STRESS RELAXATION OF A SOLDER LAP JOINT UNDER A FIRST-POWER HYPERBOLIC-SINE CREEP LAW

A solder layer of thickness h and area A joins two plates that are pulled parallel to the layer. The layer carries the shear stress τ, creeps at the rate B sinh(ατ), and sits in series with an elastic grip of stiffness K. If the far ends are held still from t = 0 on, at constant temperature, the stress falls from τ₀ according to

tanh(ατ/2) = tanh(ατ₀/2) exp(−αMBt), with 1/M = 1/G + A/(Kh).

Here G is the shear modulus of the solder. The argument has four lines:

(a) u = Aτ/K + h(τ/G + γ_c), with u fixed
(b) dτ/dt = −MB sinh(ατ)
(c) ∫ dx/sinh x = ln tanh(x/2) + constant, for x > 0
(d) tanh(ατ/2) = tanh(ατ₀/2) exp(−αMBt)

The notes below are attached to these lines.

NOTE 1, on the premises

The shear stress is taken as uniform over the layer, and strains are small, so h and A keep their initial values. The solder's strain is the sum of an elastic part τ/G and a creep part γ_c. The creep rate depends on the current stress alone:

dγ_c/dt = B sinh(ατ).

There is thus no hardening and no memory of earlier strain. Constant temperature enters by making α, B, G and K constants. The plates' own elastic stretch is counted in K. Stress, strain and displacement are positive in the direction of pulling, and γ denotes engineering shear strain, the relative displacement of the two faces divided by h.

The words "first-power" refer to the exponent of the hyperbolic sine. Note 11 shows what changes when that exponent is 2.

NOTE 2, on line (a): what is held fixed

The fixed quantity is the total displacement u of the far ends. The grip and the layer are in series, so both carry the force F = Aτ, and their displacements add. The grip contributes F/K = Aτ/K. The layer contributes hγ = h(τ/G + γ_c). The sum is line (a).

The "total strain" of the assembly is u/h, and this is not the strain of the solder. Solving line (a) for the latter gives

γ = u/h − Aτ/(Kh).

As τ falls, γ rises: the grip springs back and shears the solder further. The two strains coincide in the limit K → ∞.

NOTE 3, on line (b): where the effective modulus comes from

Divide line (a) by h and collect the terms in τ:

u/h = τ[1/G + A/(Kh)] + γ_c = τ/M + γ_c.

The bracket defines 1/M. Since both of its terms are positive, M is smaller than G and smaller than Kh/A. Differentiate at fixed u:

0 = (1/M) dτ/dt + dγ_c/dt.

Insert the creep law and multiply by M. The result is line (b). The minus sign says that each increment of creep strain takes the place of an equal increment of elastic strain, where the elastic strain includes the grip's share.

NOTE 4, on the starting value τ₀

The displacement u is applied by a rising ramp of duration δ, starting from zero stress. During the ramp the relation τ = M(u(t)/h − γ_c) holds with γ_c ≥ 0, so the stress lies between 0 and Mu/h, where u is the final displacement. The creep strain gathered in the ramp is therefore at most δB sinh(αMu/h), which tends to 0 with δ. In the limit of a sudden load, γ_c = 0 at t = 0 and

τ₀ = Mu/h.

For a ramp of finite length, line (d) still holds if t is counted from the end of the ramp and τ₀ is the stress at that moment, because line (b) contains no memory of what came before.

NOTE 5, on shear constants and tensile constants

Suppose the creep law is given for uniaxial tension as dε/dt = C sinh(βσ), and the solder is isotropic with von Mises equivalent stress and the associated flow rule. In pure shear the stress tensor has the entries τ at positions 12 and 21. Its equivalent stress is √(3 s:s/2) = √3 τ, since s:s = 2τ². The strain-rate tensor has the entries (dγ_c/dt)/2 at the same positions, and its equivalent rate is

√(2 e:e/3) = (dγ_c/dt)/√3.

The tensile law links the two equivalent quantities, so

dγ_c/dt = √3 C sinh(√3 βτ).

Hence B = √3 C and α = √3 β. The relaxation rate contains the product αB = 3βC. Putting β and C unchanged into the shear formula would make the rate αMB too small by a factor of 3.

NOTE 6, on the step from (b) to (c): scaling and division

Set x = ατ, θ = 1/(αMB) and s = t/θ. The product αMB has the dimension of an inverse time, because α is an inverse stress, M a stress and B a rate. Line (b) becomes

dx/ds = −sinh x.

To separate the variables one divides by sinh x, which requires x ≠ 0 at every finite time. This follows from uniqueness. The function sinh x is continuously differentiable, so through each point (s, x) there passes one solution. The constant x = 0 is a solution. A solution that starts at x₀ > 0 cannot meet it, and so it stays positive. It also decreases, so it remains between 0 and x₀ and exists for all s ≥ 0.

For x₀ < 0 the change of sign x → −x maps the equation onto itself, because sinh is odd. As tanh is odd too, line (d) holds for negative stress as written. For x₀ = 0 both of its sides vanish.

NOTE 7, on line (c): the integral

Use the half argument y = x/2 and the identities sinh x = 2 sinh y cosh y and cosh² y − sinh² y = 1:

1/sinh x = (cosh² y − sinh² y)/(2 sinh y cosh y) = ½(coth y − tanh y).

Since dx = 2 dy, the factor ½ cancels:

∫ dx/sinh x = ∫ (coth y − tanh y) dy = ln sinh y − ln cosh y = ln tanh(x/2),

up to a constant. This is where the half argument in the result comes from. For x > 0 the logarithm has a positive argument and no modulus sign is needed.

NOTE 8, on line (d): limits of integration and a check

Integrate dx/sinh x = −ds from the initial state to the state at s:

ln tanh(x/2) − ln tanh(x₀/2) = −s.

Taking the exponential gives line (d). Solved for the stress, it reads

τ = (2/α) artanh q = (1/α) ln[(1 + q)/(1 − q)], with q = tanh(ατ₀/2) exp(−t/θ).

The inverse function exists because 0 < q < 1 for τ₀ > 0.

Direct substitution confirms the result. From x = 2 artanh q and dq/ds = −q follows

dx/ds = 2(dq/ds)/(1 − q²) = −2q/(1 − q²).

With q = tanh(x/2), the fraction 2q/(1 − q²) equals 2 sinh(x/2) cosh(x/2) = sinh x. So dx/ds = −sinh x, and at s = 0 the formula returns x₀.

A plot of ln tanh(ατ/2) against t is thus a straight line of slope −αMB. The moduli and the creep prefactor enter through the product MB. At given τ₀, a record of τ against t therefore cannot separate M from B.

NOTE 9, on the time to reach a given stress

Line (d) solved for time is

t = θ ln[tanh(ατ₀/2)/tanh(ατ/2)].

For the half-stress time set τ = τ₀/2 and use tanh 2z = 2 tanh z/(1 + tanh² z) with z = ατ₀/4:

t½ = θ ln[2/(1 + tanh²(ατ₀/4))].

For τ₀ → 0 this tends to θ ln 2, the value for exponential decay. For τ₀ > 0 it is shorter, and it decreases as τ₀ grows, because the denominator increases with τ₀. The half-stress time is therefore a property of the initial stress as well as of the joint.

At a given τ₀, M enters through θ alone. Replacing a rigid grip (M = G) by a compliant one multiplies each of these times by

G/M = 1 + GA/(Kh).

NOTE 10, on early and late behaviour

Late times. As t → ∞, q → 0 and artanh q/q → 1. The stress approaches

τ ≈ (2/α) tanh(ατ₀/2) exp(−t/θ).

The decay is exponential with time constant θ, but its prefactor is not τ₀. Since tanh z < z for z > 0, the prefactor is smaller than τ₀: the fast initial drop leaves a permanent reduction.

An upper bound. Since tanh(ατ₀/2) < 1, every initial stress leads to

τ < (2/α) artanh(exp(−t/θ)) = (1/α) ln coth(t/(2θ)), for t > 0.

The right side does not contain τ₀. However high the joint is loaded within the premises, its stress at time t lies below this curve.

A lower bound. From dx/ds = −sinh x,

d(exp(−x))/ds = exp(−x) sinh x = ½(1 − exp(−2x)) < ½.

Integration gives exp(−x) < exp(−x₀) + s/2 for s > 0, or

τ > τ₀ − (1/α) ln[1 + (t/(2θ)) exp(ατ₀)].

The right side is the stress that would follow if sinh x were replaced by ½ exp x in the creep law. That replacement raises the creep rate at each stress, and so it makes the stress fall too fast.

NOTE 11, on the exponent of the hyperbolic sine

If the creep rate were B sinh²(ατ) for τ > 0, the scaled equation would be dx/ds = −sinh² x. Since d(coth x)/dx = −1/sinh² x, it integrates to

coth x = coth x₀ + s.

As s → ∞, x tends to 0 like 1/s. The exponential tail is gone. It belongs to the first power, for which the creep rate is linear in stress near τ = 0, with slope αB.

NOTE 12, on where the displacement goes

Integrating 0 = (1/M) dτ/dt + dγ_c/dt from the sudden load on gives the creep strain at any time:

γ_c = (τ₀ − τ)/M.

As t → ∞, τ → 0 and γ_c → τ₀/M = u/h. The whole imposed displacement ends up as creep of the solder, including the part that was first stored in the grip.

NOTE 13, a numerical illustration: a model Sn-Ag-Cu lap joint in a compliant grip

The layer has h = 0.2 mm and A = 4 mm². The far ends are moved suddenly by u = 4 µm and then held. The remaining parameters are assumed and describe a model joint at one constant temperature: G = 15 GPa, K = 2 × 10⁷ N/m, α = 0.2 MPa⁻¹ and B = 10⁻⁶ s⁻¹, the last two for shear. By Note 5 they correspond to the tensile constants β = 0.115 MPa⁻¹ and C = 5.77 × 10⁻⁷ s⁻¹.

Effective modulus. The two compliances are 1/G = 0.0667 GPa⁻¹ and A/(Kh) = 1 GPa⁻¹. Their sum gives M = 0.938 GPa. The larger compliance is that of the grip.

Initial stress. τ₀ = Mu/h = 18.8 MPa, so ατ₀ = 3.75 and tanh(ατ₀/2) = 0.954.

Time constant. θ = 1/(αMB) = 5330 s. With a rigid grip and the same τ₀ it would be 333 s, shorter by the factor G/M = 16.

Half-stress time. t½ = 1400 s, against θ ln 2 = 3700 s for exponential decay with the same θ.

The stress follows from τ = (2/α) artanh q:

t = 600 s: q = 0.853, τ = 12.7 MPa
t = 3600 s: q = 0.486, τ = 5.30 MPa
t = 21600 s: q = 0.0166, τ = 0.166 MPa

At t = 3600 s the bounds of Note 10 are 5.09 MPa and 5.62 MPa, and the computed stress lies between them. At t = 21600 s the late-time form falls below the full formula by the fraction 9.2 × 10⁻⁵ of the stress.

The time t is varied on a logarithmic axis in the figure, which shows the stress after sudden displacements u of 1, 2 and 4 µm together with the upper bound of Note 10, with h, A, G, K, α and B held at the values above. All three stresses stay below the bound, and the one that starts highest falls earliest and comes closest to it. The differences in stress left by the initial loading shrink as the joint relaxes.

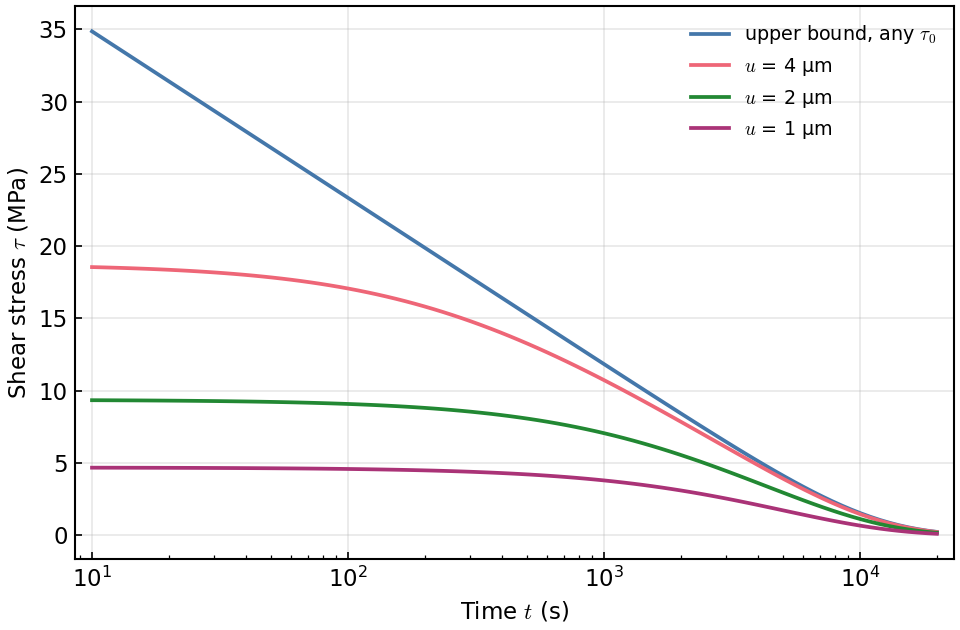

The solder's own shear strain is τ₀/G = 0.00125 just after loading. At t = 3600 s it has risen to u/h − Aτ/(Kh) = 0.0147, and it tends to u/h = 0.0200. In this model joint the stress relaxes while the solder continues to shear.